The generalised Bloch equation of Lindgren

1. Premises and notation

The electronic Hamiltonian H, at fixed nuclei, acts in a space of finite dimension N, such as the span of all configurations of one symmetry in a finite orbital basis. A dagger marks the adjoint and a star the complex conjugate. Commutators are [A,B] = AB − BA, and matrix elements are A_pq = ⟨p|A|q⟩.

Premise A. H = H₀ + V, with H₀ and V Hermitian. The orthonormal eigenvectors of H₀ are known: H₀|p⟩ = E_p|p⟩.

Choose d of these vectors, with 1 ≤ d < N. They span the model space and carry the labels i, j, k. The other N − d span the external space and carry the labels a, b. The projectors on the two spaces obey

P = Σ_j |j⟩⟨j|,  Q = 1 − P,  PQ = QP = 0,  [P,H₀] = [Q,H₀] = 0.  (1)

The model energies E_j may be equal or different.

Premise B. There are d orthonormal eigenvectors of H,

HΨ_μ = W_μ Ψ_μ,  μ = 1, …, d,  (2)

whose projections φ_μ = PΨ_μ are linearly independent. The span of these Ψ_μ is called the target space.

Premise C. No model energy equals an external energy:

δ = min |E_j − E_a| > 0,  (3)

where the minimum runs over all j and a.

The aim is a d×d matrix with the eigenvalues W_μ, and an equation that determines it without prior knowledge of the W_μ. The equation follows from A and B. Its expansion in powers of V uses C as well.

2. The wave operator

By Premise B the d vectors φ_μ form a basis of the model space. A linear operator is therefore fixed by its action on the φ_μ and on the external space. Define the wave operator Ω by

Ωφ_μ = Ψ_μ,  ΩQ = 0.  (4)

The second condition says that Ω = ΩP. Applying P to the first gives PΩφ_μ = φ_μ for every member of the basis, so PΩ acts as the identity on the model space. It gives zero on the external space. Hence

ΩP = Ω,  PΩ = P,  Ω² = ΩPΩ = Ω.  (5)

The relation PΩ = P is called intermediate normalisation: Ω leaves the model part of a vector unchanged and adds an external part. Inserting 1 = P + Q to the left of Ω separates the two parts:

Ω = P + χ,  χ = QΩP.  (6)

The operator χ has (N − d)d elements χ_aj. These are the unknowns of the problem.

To construct χ from a known target space, write any basis of that space as the columns of an N×d matrix C. Let C_P be its d model rows and C_Q its external rows. Equation (4) extends by linearity to every vector of the target space, so χC_P = C_Q. By Premise B the block C_P is invertible, and

χ = C_Q C_P⁻¹.  (7)

A change of basis multiplies C from the right by an invertible matrix, which cancels in (7). Thus Ω depends on the target space and not on the basis chosen in it.

3. The effective Hamiltonian

Put Ψ_μ = Ωφ_μ into (2):

HΩφ_μ = W_μ Ωφ_μ.  (8)

Apply P from the left and use PΩ = P. The result is an eigenvalue problem inside the model space:

H_eff φ_μ = W_μ φ_μ,  H_eff = PHΩ.  (9)

The eigenvalues of H_eff are d eigenvalues of H. Its eigenvectors are the model parts of the corresponding states, and Ω restores the full states from them.

By (1) and (5), PH₀Ω = H₀PΩ = H₀P. Therefore

H_eff = H₀P + PVΩ = PHP + PVχ.  (10)

The term PHP is the configuration-interaction matrix of the model space. The term PVχ carries the whole effect of the external space.

4. The equation for Ω

Step 1. Remove the energies. Apply Ω to (9):

ΩH_eff φ_μ = W_μ Ωφ_μ.

The right side is that of (8). Subtraction gives (HΩ − ΩH_eff)φ_μ = 0 for every μ. The φ_μ are a basis, so the operator in brackets vanishes on the model space. It vanishes on the external space too, because Ω and H_eff both end in P. Hence

HΩ = ΩH_eff.  (11)

Step 2. Separate H₀ from V. Insert H = H₀ + V on the left of (11) and (10) on the right:

H₀Ω + VΩ = ΩH₀P + ΩPVΩ.

By (1) and (5), ΩH₀P = ΩPH₀ = ΩH₀. Collecting the terms with H₀ on one side gives

[Ω,H₀] = VΩ − ΩPVΩ.  (12)

Step 3. Discard the part that is an identity. Apply P from the left to each side of (12). With PΩ = P, the left side becomes PH₀ − H₀P = 0, and the right side becomes PVΩ − PVΩ = 0. Applying Q from the right also gives zero on both sides. The content of (12) thus lies in its block with external rows and model columns:

[Ω,H₀]P = Q(VΩ − ΩPVΩ)P.  (13)

This is the generalised Bloch equation of Lindgren. It contains none of the W_μ, so one operator Ω serves all d states. No equality among the model energies was used.

Step 4. Write out the elements. Insert Ω = P + χ. Since [P,H₀] = 0 and QΩ = χ,

[χ,H₀] = QVP + QVχ − χVP − χVχ.  (14)

The commutator has the elements ⟨a|χH₀ − H₀χ|j⟩ = (E_j − E_a)χ_aj. Hence

(E_j − E_a)χ_aj = V_aj + Σ_b V_ab χ_bj − Σ_k χ_ak V_kj − Σ_k Σ_b χ_ak V_kb χ_bj.  (15)

These are (N − d)d coupled quadratic equations for as many unknowns. Each column j has its own zeroth-order energy E_j on the left. The last two terms couple different columns.

Two special cases follow at once. If all model energies have one value E, then ΩH₀ = EΩ, and (13) becomes the Bloch equation for a degenerate model space:

(E − H₀)Ω = Q(VΩ − ΩPVΩ)P.  (16)

If d = 1, with the model vector |1⟩, equations (9) and (10) give PVΩ = (W − E₁)P. Equation (16) then reads (W − H₀)χ|1⟩ = QVΩ|1⟩. This is the external part of the Schrödinger equation for the vector Ω|1⟩.

5. The converse

Let χ = QχP be any solution of (14), and put Ω = P + χ. Then (5) holds by construction, and so does (13). Step 3 shows that the remaining blocks of (12) are identities. Define H_eff by (10). Reversing Step 2 gives (11).

Equation (11) says that H maps the range of Ω into itself. This range has dimension d, because PΩ = P makes Ω one-to-one on the model space. A Hermitian operator has an orthonormal eigenbasis in each invariant subspace, so the range contains d orthonormal eigenvectors Ψ_μ of H. Each has the form Ωφ_μ with φ_μ = PΨ_μ. A linear relation among the φ_μ would give one among the Ψ_μ, so the φ_μ are independent.

Every solution of (13) therefore supplies a target space that satisfies Premise B. If the N eigenvalues of H are distinct, an invariant subspace is fixed by a choice of d of them, and (13) has at most N!/[d!(N − d)!] solutions. The expansion below selects the solution that tends to P as V is switched off.

6. Expansion in powers of V

Replace V by λV and seek a series

Ω = P + λΩ⁽¹⁾ + λ²Ω⁽²⁾ + …,  Ω⁽ⁿ⁾ = QΩ⁽ⁿ⁾P.  (17)

The block form of Ω⁽ⁿ⁾ keeps intermediate normalisation for every λ. Insert (17) in (14) and compare powers of λ:

[Ω⁽¹⁾,H₀] = QVP,  (18)

[Ω⁽ⁿ⁾,H₀] = QVΩ⁽ⁿ⁻¹⁾ − Ω⁽ⁿ⁻¹⁾VP − Σ_m Ω⁽ᵐ⁾VΩ⁽ⁿ⁻¹⁻ᵐ⁾.  (19)

Equation (19) holds for n ≥ 2. Its sum runs over m = 1, …, n − 2 and is empty for n = 2.

Each equation has the form [X,H₀] = Y, where Y is known from lower orders and both X and Y have external rows and model columns. By Premise C it has the unique solution

X_aj = Y_aj/(E_j − E_a).  (20)

The first two orders are

⟨a|Ω⁽¹⁾|j⟩ = V_aj/(E_j − E_a),  (21)

⟨a|Ω⁽²⁾|j⟩ = [Σ_b V_ab V_bj/(E_j − E_b) − Σ_k V_ak V_kj/(E_k − E_a)]/(E_j − E_a).  (22)

The second sum in (22) comes from −Ω⁽¹⁾VP. Its denominator contains E_k because the factor Ω⁽¹⁾ acts there on |k⟩.

By (10), the effective Hamiltonian has the terms

H_eff⁽⁰⁾ = H₀P,  H_eff⁽¹⁾ = PVP,  H_eff⁽ⁿ⁾ = PVΩ⁽ⁿ⁻¹⁾ for n ≥ 2.  (23)

The wave operator through order n − 1 thus gives H_eff through order n. Inserting (21) and (22),

⟨i|H_eff⁽²⁾|j⟩ = Σ_a V_ia V_aj/(E_j − E_a),  (24)

⟨i|H_eff⁽³⁾|j⟩ = Σ_a Σ_b V_ia V_ab V_bj/[(E_j − E_a)(E_j − E_b)] − Σ_a Σ_k V_ia V_ak V_kj/[(E_j − E_a)(E_k − E_a)].  (25)

Every denominator arises from (20), so in every order it is a difference between a model energy and an external energy. No difference E_i − E_j occurs in a denominator. The terms stay finite when two model energies cross. The mixing of the model states is found afterwards, by diagonalising the d×d matrix.

7. A sufficient condition for convergence

Let ‖X‖ be the largest singular value of X, and let ‖X‖_F be the Frobenius norm, the square root of Σ|X_pq|². These norms obey ‖X‖ ≤ ‖X‖_F and ‖AXB‖_F ≤ ‖A‖ ‖X‖_F ‖B‖. Define

v = ‖QVP‖_F,  w = ‖PVP‖ + ‖QVQ‖.  (26)

Take v > 0, since for v = 0 all Ω⁽ⁿ⁾ vanish. Equations (3) and (20) give ‖X‖_F ≤ ‖Y‖_F/δ. Apply this to (18) and (19). Induction on n shows that ‖Ω⁽ⁿ⁾‖_F ≤ x_n, where

x₁ = v/δ,  x_n = [w x_(n−1) + v Σ_m x_m x_(n−1−m)]/δ,  (27)

with the same range of m as in (19). Multiply (27) by λⁿ and sum over n. The series x(λ) = Σ_n x_n λⁿ then satisfies

δ·x = λ(v + wx + vx²).

The root that vanishes at λ = 0 is

x(λ) = 2λv/[δ − λw + √((δ − λw)² − 4λ²v²)].  (28)

The radicand factorises as [δ − λ(w + 2v)][δ − λ(w − 2v)]. It has no zero in the disc |λ| < δ/(w + 2v). The denominator of (28) has none there either: it equals 2δ at λ = 0, and its product with δ − λw − √((δ − λw)² − 4λ²v²) is 4λ²v². So x(λ) is analytic in the disc, and its Taylor series converges absolutely there. By comparison, (17) converges absolutely at λ = 1 if

w + 2v < δ.  (29)

Absolute convergence permits the regrouping of the product χVχ by powers of λ, so the sum solves (14). By Section 5 it then defines a target space, and Premise B is a consequence of A, C and (29). Comparison term by term also bounds χ and the remainder of its series:

‖χ‖_F ≤ x(1),  ‖χ − Ω⁽¹⁾ − … − Ω⁽ⁿ⁾‖_F ≤ r_n,  (30)

where r_n = x(1) − x₁ − … − x_n and r₀ = x(1). The spacing of the model energies among themselves does not enter (29).

8. Non-Hermiticity and the metric

The Ψ_μ are orthonormal, but their projections need not be. Splitting Ψ_μ = φ_μ + χφ_μ gives, for μ ≠ ν,

⟨φ_μ|φ_ν⟩ = −⟨χφ_μ|χφ_ν⟩.

Define on the model space the metric

S = Ω†Ω = P + χ†χ.  (31)

The cross terms vanish because Pχ = 0. The operator S is Hermitian, its eigenvalues lie between 1 and 1 + ‖χ‖², and the φ_μ are orthonormal in the scalar product ⟨φ_μ|S|φ_ν⟩.

Multiply (11) from the left by Ω†. This gives Ω†HΩ = S H_eff. The left side is Hermitian, so

S H_eff = H_eff† S.  (32)

Thus H_eff is Hermitian with respect to the metric S. To see what this means order by order, expand S = P + λ²S⁽²⁾ + λ³S⁽³⁾ + …, with

S⁽²⁾ = Ω⁽¹⁾†Ω⁽¹⁾,  S⁽³⁾ = Ω⁽¹⁾†Ω⁽²⁾ + Ω⁽²⁾†Ω⁽¹⁾.

The terms of order λ² and λ³ in (32) are

H_eff⁽²⁾ − H_eff⁽²⁾† = [H₀,S⁽²⁾],  (33)

H_eff⁽³⁾ − H_eff⁽³⁾† = [H₀,S⁽³⁾] + [PVP,S⁽²⁾].  (34)

The elements of (33) are

⟨i|H_eff⁽²⁾|j⟩ − ⟨j|H_eff⁽²⁾|i⟩* = (E_i − E_j) Σ_a V_ia V_aj/[(E_i − E_a)(E_j − E_a)].  (35)

The same formula follows directly from (24), by putting 1/(E_j − E_a) − 1/(E_i − E_a) over a common denominator.

The second-order matrix is therefore non-Hermitian when some pair of model states has E_i ≠ E_j and a non-zero sum in (35). A non-zero sum requires an external state that couples to both members of the pair. In a degenerate model space the second order is Hermitian. The third order then retains the anti-Hermitian part given by [PVP,S⁽²⁾] in (34).

Since S is positive, it has a positive square root and an inverse on the model space. Define

H_sym = S^(1/2) H_eff S^(−1/2) = S^(−1/2) Ω†HΩ S^(−1/2).  (36)

The first form shows that H_sym has the eigenvalues W_μ. The second shows that it is Hermitian. With S^(±1/2) = P ± ½λ²S⁽²⁾ + …, the orders 0 and 1 are those of H_eff. In second order, by (33),

H_sym⁽²⁾ = H_eff⁽²⁾ + ½[S⁽²⁾,H₀] = ½(H_eff⁽²⁾ + H_eff⁽²⁾†).  (37)

Through second order, averaging the matrix with its adjoint is thus a similarity transformation.

9. Error of the truncated eigenvalues

Assume (29), set λ = 1, and truncate H_eff after order n ≥ 1. By (10) and (23), the omitted part is PVQ times the remainder of χ after order n − 1. By (30) its norm is at most v·r_(n−1).

The Bauer–Fike theorem states: if a matrix A is diagonalised by a matrix T, each eigenvalue of A + D lies within ‖T‖ ‖T⁻¹‖ ‖D‖ of an eigenvalue of A. By (36), H_eff is diagonalised by S^(−1/2) times a unitary matrix. The range of the eigenvalues of S then gives ‖T‖ ‖T⁻¹‖ ≤ √(1 + ‖χ‖²). Each eigenvalue of the truncated matrix therefore lies within

B_n = v·r_(n−1)·√(1 + x(1)²)  (38)

of one of the W_μ. This bound depends on v, w and δ alone, so it stays finite at a crossing of model energies.

10. Two model states

Let d = 2 and let all matrix elements be real. Write h_ij for the elements of H_eff, truncated or not. The characteristic equation (h₁₁ − W)(h₂₂ − W) = h₁₂h₂₁ has the roots

W± = ½(h₁₁ + h₂₂) ± √(¼(h₁₁ − h₂₂)² + h₁₂h₂₁).  (39)

Call a geometry with h₁₁ = h₂₂ a crossing point of the diagonal elements. If h₁₂h₂₁ > 0 there, the two levels avoid each other and are separated by 2√(h₁₂h₂₁). The geometric mean of the two off-diagonal elements plays the part of the coupling.

Let h₁₂ ≠ 0, and let the roots W± be real, as they are for the untruncated H_eff. The eigenvectors are then proportional to the real columns (h₁₂, W± − h₁₁). Equation (39) gives (W₊ − h₁₁)(W₋ − h₁₁) = −h₁₂h₂₁, so the scalar product of these columns is

h₁₂² + (W₊ − h₁₁)(W₋ − h₁₁) = h₁₂(h₁₂ − h₂₁).  (40)

Under these conditions, unequal off-diagonal elements correspond to non-orthogonal eigenvectors. For the untruncated H_eff these eigenvectors are the projections φ₊ and φ₋.

11. Illustration: an ionic–covalent crossing of the LiF type

Take four orthonormal ¹Σ⁺ configurations at the internuclear distance R. The model space holds a covalent configuration |1⟩, standing for neutral Li and F, and an ionic configuration |2⟩, standing for Li⁺F⁻. The external configurations |3⟩ and |4⟩ are excitations of |1⟩ and |2⟩ respectively. The form of the model and all its parameters are assumed, so the results are those of the model and not of the real molecule.

The zeroth-order energies are

E₁ = 0,  E₂ = Δ − e²/(4πε₀R),  E₃ = U,  E₄ = E₂ + U.  (41)

Here e is the elementary charge and ε₀ the vacuum permittivity. The assumed energy of the separated ions is Δ = 3 eV, and the assumed excitation energy is U = 15 eV. The perturbation is real and symmetric, has a zero diagonal and is independent of R. Its assumed elements are

V₁₂ = −0.02 eV,  V₁₃ = 1 eV,  V₁₄ = 0.2 eV,
V₂₃ = 0.1 eV,  V₂₄ = 3 eV,  V₃₄ = 0.5 eV.

Convergence. From (26), v = √(V₁₃² + V₁₄² + V₂₃² + V₂₄²) = 3.17 eV and w = |V₁₂| + |V₃₄| = 0.52 eV. For |E₂| < U, equation (3) gives δ = U − |E₂|. Since E₂ < Δ < U − w − 2v, condition (29) holds for all

R > e²/[4πε₀(Δ + U − w − 2v)] = 1.29 Å.

First order. The diagonal elements are E₁ and E₂. They cross at R₀ = e²/(4πε₀Δ) = 4.80 Å, where the levels are separated by 2|V₁₂| = 40 meV. With |1⟩ alone as the model space, (24) would contain the term V₁₂²/(E₁ − E₂), which has a pole at R₀. With both configurations in the model space that term is absent.

Second order. Equations (23) and (24) give

h₁₁ = −V₁₃²/U − V₁₄²/(U + E₂),
h₂₂ = E₂ − V₂₃²/(U − E₂) − V₂₄²/U,
h₁₂ = V₁₂ − V₁₃V₂₃/(U − E₂) − V₁₄V₂₄/U,
h₂₁ = V₁₂ − V₁₃V₂₃/U − V₁₄V₂₄/(U + E₂).  (42)

The condition h₁₁ = h₂₂ is met at E₂ = 0.531 eV, which by (41) corresponds to R_c = 5.83 Å. There the external states lower the ionic element by 600.7 meV and the covalent element by 69.2 meV. The larger lowering of the ionic element moves the crossing point outward by 1.03 Å.

At R_c the model energies E₁ and E₂ differ, and (35) gives h₁₂ − h₂₁ = −1.61 meV. The second-order separation of the levels is 2√(h₁₂h₂₁) = 132.2 meV.

Higher orders. Keep R = R_c. Then δ = 14.5 eV and (w + 2v)/δ = 0.474. Equations (19), (20) and (23) give H_eff through order n, and (39) gives its eigenvalues. For the last row, the 4×4 matrix H is diagonalised and its two lowest states are taken as the target space; χ then follows from (7) and H_eff from (10). All entries are in meV.

n      h₁₁      h₂₂      h₁₂      h₂₁      W₋      W₊
1      0      531.4      -20.0      -20.0      -0.8      532.2
2      -69.2      -69.2      -66.9      -65.3      -135.3      -3.1
3      -68.3      -67.8      -59.9      -58.0      -127.0      -9.1
4      -68.0      -44.3      -57.8      -56.1      -114.3      2.0
full      -68.0      -46.2      -58.5      -56.6      -115.7      1.5

The larger of the two eigenvalue errors, measured against the last row, falls with each order shown and stays below the bound (38):

n      error (meV)      B_n (meV)
1      530.7      783.9
2      19.7      69.5
3      11.3      43.8
4      1.4      8.6

The asymmetry survives the summation of all orders. The full effective Hamiltonian has h₁₂ − h₂₁ = −1.88 meV, and by (40) its two normalised eigenvectors have an overlap of magnitude 0.016. Its eigenvalues are nevertheless real. They are the two lowest eigenvalues of H, separated at R_c by 117.2 meV.

How well do the low orders give the position and the gap of the avoided crossing? The plot shows the separation W₊ − W₋ against R on a logarithmic scale, in first order, in second order and from the full H, with Δ, U and V fixed at their assumed values. First order puts a minimum of only 40 meV at R₀ = 4.80 Å, whereas second order moves the minimum out to about R_c = 5.83 Å, close to that of the full result, and somewhat overestimates the gap there.

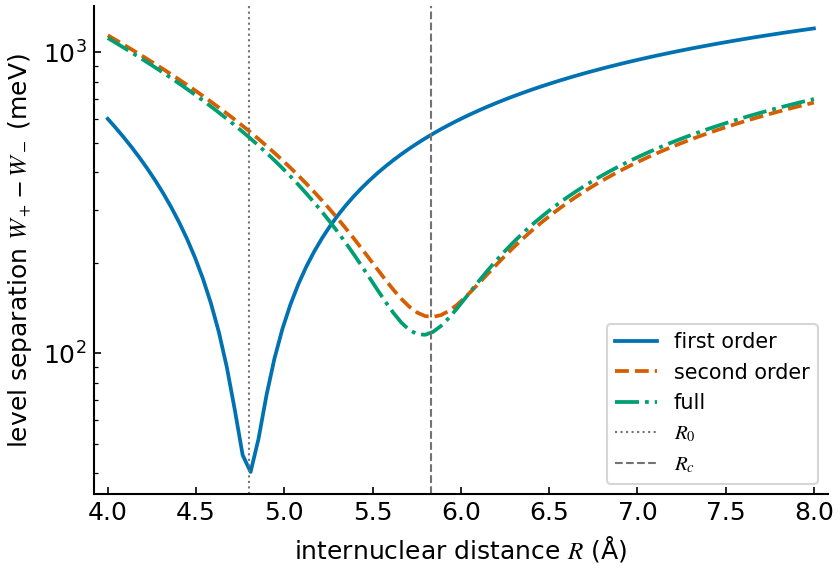

